# Axial cusps of the quasi-shear wave surface

**Aim.** Find when the wave surface of the quasi-shear branch folds into cusps about a symmetry axis. One plane problem covers three cases: the $c$ axis and the basal plane of a hexagonal crystal, and $[100]$ in the (001) plane of a cubic crystal.

## 1. Premises and conventions

- The medium is homogeneous, linearly elastic and non-dispersive, with density $\rho$. Piezoelectric coupling is left out.
- Fields depend on two coordinates $x_1,x_2$ in a symmetry plane. Axis 1 is the axis under study; axis 2 is perpendicular to it in the plane.
- Displacements lie in the plane.
- $\psi$ is the angle of the wave normal from axis 1:
$$\mathbf n=(\cos\psi,\sin\psi),\qquad \mathbf t=\frac{d\mathbf n}{d\psi}=(-\sin\psi,\cos\psi),\qquad \frac{d\mathbf t}{d\psi}=-\mathbf n .$$
- $v(\psi)$ is the phase speed. A prime means $d/d\psi$.

With strains $e_{11}=\partial_1u_1$, $e_{22}=\partial_2u_2$ and $2e_{12}=\partial_1u_2+\partial_2u_1$, the stresses are
$$\sigma_{11}=Pe_{11}+He_{22},\quad \sigma_{22}=He_{11}+Qe_{22},\quad \sigma_{12}=2Ge_{12}.$$

Here $P$ is the longitudinal modulus along the axis, $Q$ the one across it, and $G$ the shear modulus. Set $K=H+G$.

| Axis 1 | Axis 2 | $P$ | $Q$ | $G$ | $K$ |
|---|---|---|---|---|---|
| hexagonal, $c$ axis | basal direction | $C_{33}$ | $C_{11}$ | $C_{44}$ | $C_{13}+C_{44}$ |
| hexagonal, basal direction | $c$ axis | $C_{11}$ | $C_{33}$ | $C_{44}$ | $C_{13}+C_{44}$ |
| cubic, $[100]$ | $[010]$ | $C_{11}$ | $C_{11}$ | $C_{44}$ | $C_{12}+C_{44}$ |

Assumptions on the moduli:

1. The strain energy is positive for every nonzero in-plane strain: $P,Q,G>0$ and $PQ>H^2$.
2. $P>G$ and $Q>G$.

In these planes the out-of-plane displacement obeys its own equation, so it does not mix with $u_1,u_2$.

## 2. Phase speed

Insert the stresses into $\rho\ddot u_i=\partial_j\sigma_{ij}$:
$$\rho\ddot u_1=P\,\partial_1^2u_1+G\,\partial_2^2u_1+K\,\partial_1\partial_2u_2,$$
$$\rho\ddot u_2=G\,\partial_1^2u_2+Q\,\partial_2^2u_2+K\,\partial_1\partial_2u_1.$$

The mixed derivative carries $H$ from the normal stress and $G$ from the shear stress, hence $K=H+G$.

Try the plane wave $\mathbf u=\mathbf a\,e^{ik(\mathbf n\cdot\mathbf x-vt)}$, with $t$ the time in this exponent. With $\lambda=\rho v^2$, $c=\cos\psi$ and $s=\sin\psi$,
$$\begin{pmatrix}Pc^2+Gs^2&Ksc\\Ksc&Gc^2+Qs^2\end{pmatrix}\mathbf a=\lambda\,\mathbf a .$$

A nonzero $\mathbf a$ requires
$$(Pc^2+Gs^2-\lambda)(Gc^2+Qs^2-\lambda)=K^2s^2c^2. \tag{1}$$

**Choice of branch.** At $\psi=0$ the eigenvalues are $P$ (polarised along $\mathbf n$) and $G$ (polarised across $\mathbf n$). At $\psi=\pi/2$ they are $Q$ and $G$, again longitudinal and transverse. By assumption 2 the lower root is the shear wave at both ends. The lower root at all $\psi$ is called the quasi-shear branch.

**Smoothness.** The two roots differ by the square root of
$$\Delta=\left[(P-G)c^2-(Q-G)s^2\right]^2+4(Ksc)^2 .$$

- On the axes, $\Delta$ equals $(P-G)^2$ or $(Q-G)^2$, both positive.
- Off the axes, $sc\neq0$, so $\Delta>0$ if $K\neq0$.

Take $K\ne0$. Then $\lambda$ is an analytic function of $\psi$.

**Positivity.** With $g=\sqrt{PQ}$, the determinant of the matrix is
$$G\left(\sqrt P\,c^2-\sqrt Q\,s^2\right)^2+(g-H)(g+H+2G)\,s^2c^2 .$$
Assumption 1 gives $|H|<g$, so the second term is positive off the axes. On the axes the first term is positive. The trace is positive too. Both roots are therefore positive, and $v=\sqrt{\lambda/\rho}$ is real, positive and analytic.

## 3. Wave curve and cusps

Plane wavefronts that pass the origin at time zero lie, after unit time, on the lines $\mathbf X\cdot\mathbf n(\psi)=v(\psi)$. Their envelope is the wave curve. A point of the envelope satisfies this equation and its derivative with respect to $\psi$:
$$\mathbf X\cdot\mathbf n=v,\qquad \mathbf X\cdot\mathbf t=v' .$$

Since $\mathbf n,\mathbf t$ are orthonormal,
$$\mathbf X=v\,\mathbf n+v'\,\mathbf t. \tag{2}$$

Differentiate, using $\mathbf n'=\mathbf t$ and $\mathbf t'=-\mathbf n$:
$$\mathbf X'=v'\mathbf n+v\mathbf t+v''\mathbf t-v'\mathbf n=f\,\mathbf t,\qquad f\equiv v+v''. \tag{3}$$

The curve moves along $+\mathbf t$ where $f>0$ and along $-\mathbf t$ where $f<0$. While $\mathbf t$ turns continuously, a change of sign of $f$ reverses the direction of travel. The point is a cusp.

**Local shape.** Let $f$ have a simple zero at $\psi_c$, with slope $q=f'(\psi_c)$, and let $\delta=\psi-\psi_c$. Put $f=q\delta+O(\delta^2)$ and $\mathbf t=\mathbf t_c-\delta\,\mathbf n_c+O(\delta^2)$ into (3) and integrate:
$$(\mathbf X-\mathbf X_c)\cdot\mathbf t_c=\tfrac12q\delta^2+O(\delta^3),\qquad(\mathbf X-\mathbf X_c)\cdot\mathbf n_c=-\tfrac13q\delta^3+O(\delta^4).$$

The first component has the same sign on both sides of $\psi_c$; the second changes sign. Two arms meet with a common tangent: a semicubical cusp.

**From curve to surface.** In a hexagonal crystal $v$ depends on the angle from $c$ and not on the azimuth. The wave surface is then the wave curve rotated about $c$, and a cusp off the axis sweeps out a circular edge. In the cubic case the curve belongs to the plane problem, that is, to fields independent of $x_3$.

## 4. Link with the slowness curve

The slowness curve is $\mathbf m=r\,\mathbf n$ with $r=1/v$. Its derivatives are
$$\mathbf m'=r'\mathbf n+r\mathbf t,\qquad \mathbf m''=(r''-r)\mathbf n+2r'\mathbf t .$$

The signed curvature, positive for a curve convex outward, is
$$\kappa=\frac{r^2+2r'^2-rr''}{(r^2+r'^2)^{3/2}} .$$

Insert $r'=-v'/v^2$ and $r''=-v''/v^2+2v'^2/v^3$. The terms in $v'^2$ cancel in the numerator:
$$r^2+2r'^2-rr''=\frac1{v^2}+\frac{2v'^2}{v^4}+\frac{v''}{v^3}-\frac{2v'^2}{v^4}=\frac{v+v''}{v^3}. \tag{4}$$

So $\kappa$ has the sign of $f$. The slowness curve is concave where $f<0$, and its inflections, where $\kappa$ changes sign, correspond to cusps of the wave curve.

## 5. Sign of $f$ on the axis

Equation (1) contains $\psi$ through $w=\sin^2\psi$ alone. Near $w=0$ write the lower root as
$$\lambda=G+bw+O(w^2).$$

The factors in (1) become
$$Pc^2+Gs^2-\lambda=(P-G)+O(w),$$
$$Gc^2+Qs^2-\lambda=(Q-G-b)\,w+O(w^2),$$
and the right side is $K^2w+O(w^2)$. Equate the terms of order $w$:
$$(P-G)(Q-G-b)=K^2\quad\Rightarrow\quad b=Q-G-\frac{K^2}{P-G}. \tag{5}$$

With $w=\psi^2+O(\psi^4)$ and $v_0=\sqrt{G/\rho}$,
$$v=v_0\left[1+\frac{b}{2G}\psi^2+O(\psi^4)\right],\qquad v''(0)=\frac{b}{G}\,v_0 .$$

Therefore
$$f(0)=v_0\left(1+\frac bG\right)=\frac{v_0}{G}\left[Q-\frac{K^2}{P-G}\right]. \tag{6}$$

Since $P-G>0$, multiplying by it keeps the direction of an inequality:
$$\boxed{\,f(0)<0\iff K^2>Q\,(P-G)\,} \tag{7}$$

Condition (7) implies $K\ne0$, so the smoothness premise of section 2 then holds by itself.

**Second route.** Divide (1) by $v^4$ to express it in slowness components:
$$(Pm_1^2+Gm_2^2-\rho)(Gm_1^2+Qm_2^2-\rho)=K^2m_1^2m_2^2 .$$
Near the axial point put $m_1^2=\rho/G+\eta\,m_2^2+O(m_2^4)$. The first factor tends to $\rho(P-G)/G$; the second is $(G\eta+Q)m_2^2$ to leading order. Hence
$$(P-G)(G\eta+Q)=K^2,\qquad \eta=\frac1G\left[\frac{K^2}{P-G}-Q\right].$$
The curve is concave at the axis if $m_1$ grows away from it, $\eta>0$. This is (7) again.

## 6. Concavity on the axis forces cusps

Equation (7) is a statement at one point. It remains to show that $f$ changes sign somewhere.

From (2), the component of the ray vector across the axis is
$$X_2=v\sin\psi+v'\cos\psi,\qquad X_2'=f\cos\psi. \tag{8}$$

Let $f(0)<0$.

1. $v$ is even in $\psi$, so $v'(0)=0$ and $X_2(0)=0$.
2. $X_2'(0)=f(0)<0$, so $X_2<0$ for small positive $\psi$.
3. $X_2(\pi/2)=v(\pi/2)=v_0>0$.
4. By continuity, $X_2(\psi_*)=0$ for some $\psi_*$ with $0<\psi_*<\pi/2$. Take the smallest such $\psi_*$.
5. $X_2$ falls from zero and returns to zero at $\psi_*$. So $X_2'$ is positive somewhere in between, and so is $f$, because $\cos\psi>0$ there.
6. $f$ is analytic and not identically zero, so its zeros are isolated. It passes from negative to positive at some $\psi_c$ with $0<\psi_c<\psi_*$.

This $\psi_c$ gives a cusp. Reflection $\psi\to-\psi$ gives a second one, at the mirror position.

**Extra rays.** At $\psi_*$ equation (8) gives $v'=-v\tan\psi_*$. The component along the axis is then
$$X_1=v\cos\psi_*-v'\sin\psi_*=\frac{v(\psi_*)}{\cos\psi_*}>0. \tag{9}$$
Three normals at least, $0$ and $\pm\psi_*$, send quasi-shear rays along the same axis.

**Converse near the axis.** If $K^2<Q(P-G)$, then $f>0$ in a neighbourhood of $\psi=0$, and normals in that neighbourhood produce no cusp. Condition (7) does not decide about cusps from normals farther away. With equality, $f(0)=0$, and higher orders in $\psi$ set the sign of $f$ beside the axis.

## 7. The three criteria

Insert the table of section 1 into (7).

- **Hexagonal, $c$ axis** ($C_{33}>C_{44}$):
$$(C_{13}+C_{44})^2>C_{11}(C_{33}-C_{44}). \tag{10}$$
- **Hexagonal, basal plane** ($C_{11}>C_{44}$):
$$(C_{13}+C_{44})^2>C_{33}(C_{11}-C_{44}). \tag{11}$$
- **Cubic (001) section, about $[100]$** ($C_{11}>C_{44}$):
$$(C_{12}+C_{44})^2>C_{11}(C_{11}-C_{44}). \tag{12}$$

The two hexagonal thresholds differ by
$$C_{33}(C_{11}-C_{44})-C_{11}(C_{33}-C_{44})=C_{44}(C_{11}-C_{33}). \tag{13}$$
If $C_{11}>C_{33}$, the basal threshold is the higher one, and (11) implies (10).

Solving (11) as an equality for $C_{13}$, with $C_{13}+C_{44}>0$, gives the basal threshold value
$$C_{13}^{*}=\sqrt{C_{33}(C_{11}-C_{44})}-C_{44}. \tag{14}$$

## 8. Illustration: zinc near the basal threshold

**Data.** Hexagonal close-packed Zn at room temperature, compiled values listed by D. N. Blaschke: $C_{11}=$ 163.68 GPa, $C_{33}=$ 63.47 GPa, $C_{44}=$ 38.79 GPa, $C_{13}=$ 53 GPa.

**Premises.** $C_{11}$ and $C_{33}$ both exceed $C_{44}$, and $C_{11}C_{33}>C_{13}^2$. Assumptions 1 and 2 hold.

**Criteria.** The left side of (10) and (11) is $(C_{13}+C_{44})^2=$ 8425 GPa².

| Axis | Threshold (GPa²) | Left side / threshold | $f(0)/v_0$ from (6) |
|---|---|---|---|
| $c$ axis | 4040 | 2.09 | −4.58 |
| basal direction | 7927 | 1.063 | −0.103 |

Both ratios exceed one, so the quasi-shear wave surface has cusps about both axes. The basal ratio is the closer to one.

**Distance from the threshold.** Equation (14) gives $C_{13}^{*}=$ 50.2 GPa. Lowering $C_{13}$ by 5.2 %, with the other constants fixed, brings the basal curvature to zero. A slightly larger reduction makes the slowness curve convex there.

**Basal cusp.** Measure $\psi$ from the basal plane towards $c$, so $P=C_{11}$ and $Q=C_{33}$. Take the lower root of (1),
$$\lambda=\tfrac12\left[Pc^2+Qs^2+G-\sqrt\Delta\,\right],$$
and form $v/v_0=\sqrt{\lambda/G}$. The density cancels in this ratio.

- $f$ changes from negative to positive at $\psi_c=$ 9.95 degrees. By symmetry there is a second cusp normal at $-\psi_c$.
- The ray at $\psi_c$ follows from (2). It lies 0.68 degrees from the basal plane, on the side opposite to its normal, since $X_2(\psi_c)<0$.
- $X_2$ returns to zero at $\psi_*=$ 17.3 degrees. Normals at $\pm\psi_*$ send their rays along the basal direction.
- By (9) these rays travel at 0.9976 $v_0$. They arrive after the axial shear ray, whose speed is $v_0$.

Steps 4 to 6 of section 6, the return of $X_2$ to zero and the cusp before it, are shown here for zinc by the ray angle $\arctan(X_2/X_1)$ as a function of $\psi$. The zinc curve turns back at the cusp normals $\pm\psi_c$ and crosses the basal direction three times, at $0$ and $\pm\psi_*$. With $C_{13}$ lowered to 50 GPa, just below $C_{13}^{*}$, and $C_{11}$, $C_{33}$ and $C_{44}$ kept at their zinc values, the ray angle rises throughout the plotted range and only one crossing remains.

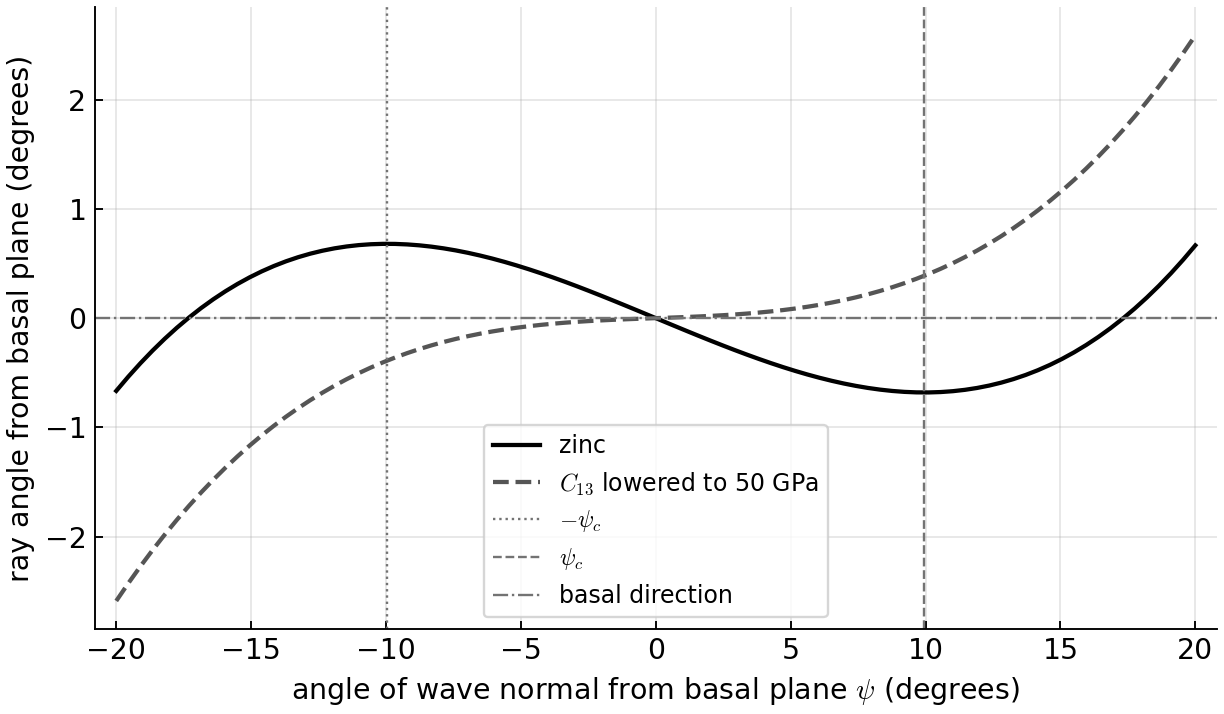

**Result.** With these constants zinc satisfies the basal criterion (11) by 6.3 % of the threshold. The basal cusps lie at ray angles of $\pm$ 0.68 degrees from the basal plane.